The Ernst angle: margin comments on repeated pulses with spoiled transverse magnetisation

1. Beside "a train of pulses": the premises

A static field along z gives one resonance line an equilibrium magnetisation M₀ > 0 along z. The components Mx, My, Mz refer to the frame rotating at the resonance frequency. The results hold under four premises.

(a) Identical pulses follow one another at the repetition time TR > 0. Each is an instantaneous right-handed rotation about y by the angle β, the same throughout the sample, with 0 < β < π. The first pulse acts on the equilibrium state.

(b) Between pulses Mz obeys the Bloch equation dMz/dt = (M₀ − Mz)/T₁, with one constant relaxation time T₁.

(c) Just before each pulse, Mx and My are zero at every point of the sample. The process that removes them, called spoiling, leaves Mz unchanged.

(d) After each pulse a scan is recorded in a window of fixed length tₐ ≤ TR. It yields the number gS plus noise, where the signal S is Mx just after the pulse. The constant g > 0 contains the receiver gain and the transverse decay within the window. The noise has zero mean and variance σ², and is independent from scan to scan. Neither g nor σ depends on β or TR.

2. Beside "the pulse leaves Mz cos β": where spoiling enters

Mark values just before and just after a pulse by − and +. The rotation of premise (a) gives

Mx⁺ = Mx⁻ cos β + Mz⁻ sin β,
My⁺ = My⁻,
Mz⁺ = Mz⁻ cos β − Mx⁻ sin β.

Leftover transverse magnetisation would thus enter both the signal and the new longitudinal component. Premise (c) removes both terms. With mₙ for the value of Mz just before pulse n, and Sₙ for the signal after it,

Sₙ = mₙ sin β,  Mz⁺ = mₙ cos β.  (1)

The state before each pulse is now described by a single number.

3. Beside "spoiled": why premise (c) says "at every point"

A vanishing sum over the sample is a weaker condition. To see this, take β = π/2, leave out relaxation, and let each part of the sample precess about z by its own angle φ in every interval, with φ spread uniformly over a full turn.

Before the second pulse the local magnetisation is M₀(cos φ, sin φ, 0), whose average is zero. The pulse turns it into M₀(0, sin φ, −cos φ). A further precession by φ gives M₀(−sin²φ, sin φ cos φ, −cos φ), whose x component averages to −M₀/2. The dephased magnetisation has returned as an echo just before the third pulse. Repeating the same dephasing in each interval therefore does not by itself secure premise (c).

4. Beside "Mz recovers": the recursion

By premise (b), the difference M₀ − Mz decays as exp(−t/T₁). Counting t from pulse n and starting from equation (1),

Mz(t) = M₀ + (mₙ cos β − M₀) exp(−t/T₁).

Define x = TR/T₁ and E₁ = exp(−x), so that 0 < E₁ < 1. Setting t = TR gives

mₙ₊₁ = E₁ cos β · mₙ + M₀(1 − E₁).  (2)

The first term is what survives of the longitudinal magnetisation left by the pulse. The second is what would grow in one interval from zero.

5. Beside "in the steady state": existence and approach

Putting mₙ₊₁ = mₙ = m∞ in equation (2) gives a linear equation whose coefficient 1 − E₁ cos β is positive. Its unique solution is

m∞ = M₀(1 − E₁)/(1 − E₁ cos β).

To show that the train reaches this value, subtract the steady equation from equation (2). The deviation mₙ − m∞ is multiplied by E₁ cos β in each cycle, and since m₁ = M₀,

mₙ = m∞ + (E₁ cos β)ⁿ⁻¹ (M₀ − m∞).  (3)

Because |E₁ cos β| < 1, the deviation tends to zero. By equation (1) the steady signal is

S = M₀ sin β (1 − E₁)/(1 − E₁ cos β).  (4)

6. Beside "the signal is greatest at": the Ernst angle

Hold TR fixed. In the derivative of equation (4), the quotient rule produces the numerator cos β (1 − E₁ cos β) − E₁ sin²β, which equals cos β − E₁. Hence

dS/dβ = M₀(1 − E₁)(cos β − E₁)/(1 − E₁ cos β)².

On 0 < β < π the cosine falls strictly from 1 to −1, so the derivative changes sign once, from positive to negative. The global maximum lies at the Ernst angle βₑ, given by

cos βₑ = E₁.  (5)

Since E₁ is positive, βₑ is less than π/2. At this angle sin βₑ = √(1 − E₁²), and the denominator of equation (4) is 1 − E₁². The maximal signal is therefore

Sₑ = M₀(1 − E₁)/√(1 − E₁²) = M₀ √[(1 − E₁)/(1 + E₁)].  (6)

The same substitution gives m∞ = M₀/(1 + E₁): at the optimum, more than half of the equilibrium magnetisation is present before each pulse, however short TR is. It follows that M₀ − m∞ = E₁m∞, and equation (3) becomes

(Sₙ − Sₑ)/Sₑ = E₁²ⁿ⁻¹.

If the first k scans are discarded, the first one kept exceeds Sₑ by the fraction exp[−(2k + 1)x]. This is at most a chosen tolerance δ when

k ≥ [ln(1/δ)/x − 1]/2.  (7)

7. Beside "the optimum": how wide it is

Put w = tan(β/2), so that sin β = 2w/(1 + w²) and cos β = (1 − w²)/(1 + w²). Equation (4) becomes

S = 2M₀(1 − E₁)w/[(1 − E₁) + (1 + E₁)w²].

The half-angle formula and equation (5) give tan²(βₑ/2) = (1 − E₁)/(1 + E₁), so equation (6) reads Sₑ = M₀ tan(βₑ/2). With r = tan(β/2)/tan(βₑ/2), division yields

S/Sₑ = 2r/(1 + r²).

The signal is at least a fraction f of its maximum, with 0 < f < 1, when fr² − 2r + f ≤ 0. This holds between the two roots

r± = [1 ± √(1 − f²)]/f,  (8)

which correspond to the angles β± = 2 arctan[r± tan(βₑ/2)].

8. Beside "per root time": the quantity to compare

Equation (6) grows with TR, but a longer TR allows fewer scans. In a time T spent in the steady state there are N = T/TR scans. Their sum has the mean NgS. Independent variances add, so its standard deviation is σ√N. The signal-to-noise ratio is

SNR = (g/σ) S √N = (g/σ) η √T,  with η = S/√TR.

By premise (d), g/σ is common to all choices of β and TR. They are therefore ranked by η, the signal per root time, and the time needed for a prescribed SNR is proportional to 1/η².

9. Beside "as TR/T₁ goes to zero": a limit that is also a bound

Multiplying numerator and denominator by exp(x/2) shows that (1 − E₁)/(1 + E₁) = tanh(x/2). With u = x/2, so that TR = 2uT₁, equation (6) gives

ηₑ = η₀ √[(tanh u)/u],  with η₀ = M₀/√(2T₁).  (9)

Since (tanh u)/u = 1 − u²/3 + O(u⁴), we have ηₑ/η₀ = 1 − x²/24 + O(x⁴), and

ηₑ → M₀/√(2T₁) as TR/T₁ → 0.

The derivative of (tanh u)/u is (u − sinh u cosh u)/(u² cosh²u). It is negative for u > 0, because sinh 2u > 2u. Thus ηₑ rises steadily as TR is shortened, and η₀ is an upper bound on η for every angle and every repetition time. For a given window, the best choice permitted by premise (d) is TR = tₐ with the angle of equation (5).

The limit requires the angle to follow TR. From tan²(βₑ/2) = tanh(x/2), the angle shrinks as βₑ ≈ √(2x) for small x. If β is held fixed instead, equation (4) gives S ≈ M₀x cot(β/2) to first order in x, and η tends to zero as √x.

10. Beside "better than a π/2 pulse": by how much

At β = π/2 the signal is M₀(1 − E₁). At equal TR, equation (6) exceeds it by the factor 1/√(1 − E₁²), so the π/2 train needs 1/(1 − E₁²) times as long for the same SNR.

The π/2 train can also be given its own best repetition time. For it,

η/η₀ = √(2/x) [1 − exp(−x)].  (10)

The derivative with respect to x has the sign of 1 + 2x − exp(x). This function is concave, starts from zero with positive slope and tends to −∞, so it has one positive root, at which equation (10) is greatest. The root is x = 1.256, where η/η₀ = 0.9025.

11. Numerical illustration: ³¹P in aqueous phosphoric acid

Represent the ³¹P resonance of the solution by a model line obeying premises (a) to (d), with an assumed relaxation time T₁ = 8 s. The figures that follow belong to this model. Let the window fill a repetition time of TR = 1 s.

Then x = 0.125 and E₁ = 0.8825. Equations (5) and (6) give

βₑ = 28.1°,  Sₑ = 0.250 M₀,

with m∞ = 0.531 M₀ before each pulse. By equation (7), discarding 18 scans brings the signal within the fraction δ = 0.01 of its steady value. By equation (8), the signal stays at or above f = 0.95 of its maximum for angles from 20.5° to 38.1°.

Equation (9) gives ηₑ/η₀ = 0.9993. A π/2 train at the same TR gives S = 0.118 M₀ and η/η₀ = 0.470, and needs 4.52 times as long for the same SNR. At its own best repetition time, 10.1 s, the π/2 train gives the larger signal per scan, 0.715 M₀, but still needs 1.23 times as long as the train at the Ernst angle.

Equations (9) and (10) extend this comparison to every repetition time, and the figure shows both against x = TR/T₁, together with η/η₀ from equation (4) for β held fixed at 28.1°. With the Ernst angle chosen anew at each TR, η rises towards the bound η₀ as TR is shortened, whereas the π/2 train peaks at 0.9025 η₀ at x = 1.256 and merges with the Ernst curve at long TR. The fixed angle touches the Ernst curve only at x = 0.125, where it is the optimum, and its η falls away on both sides.

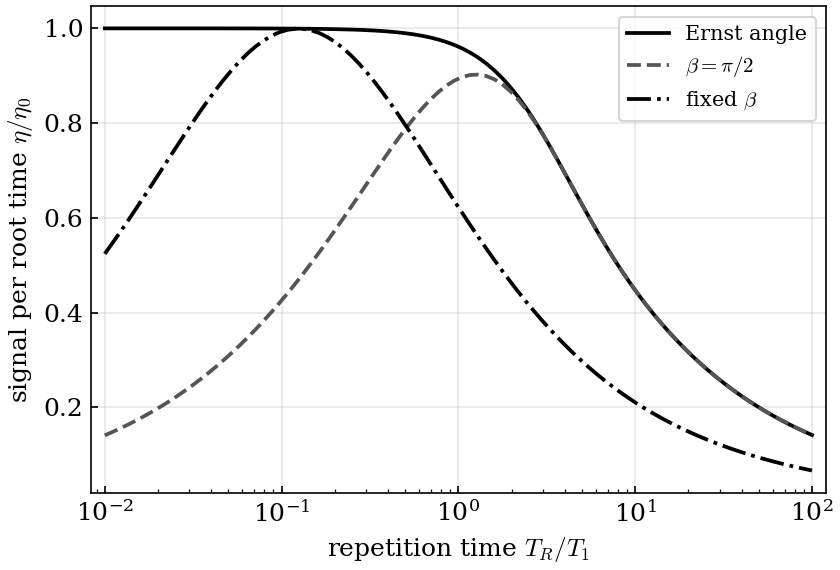

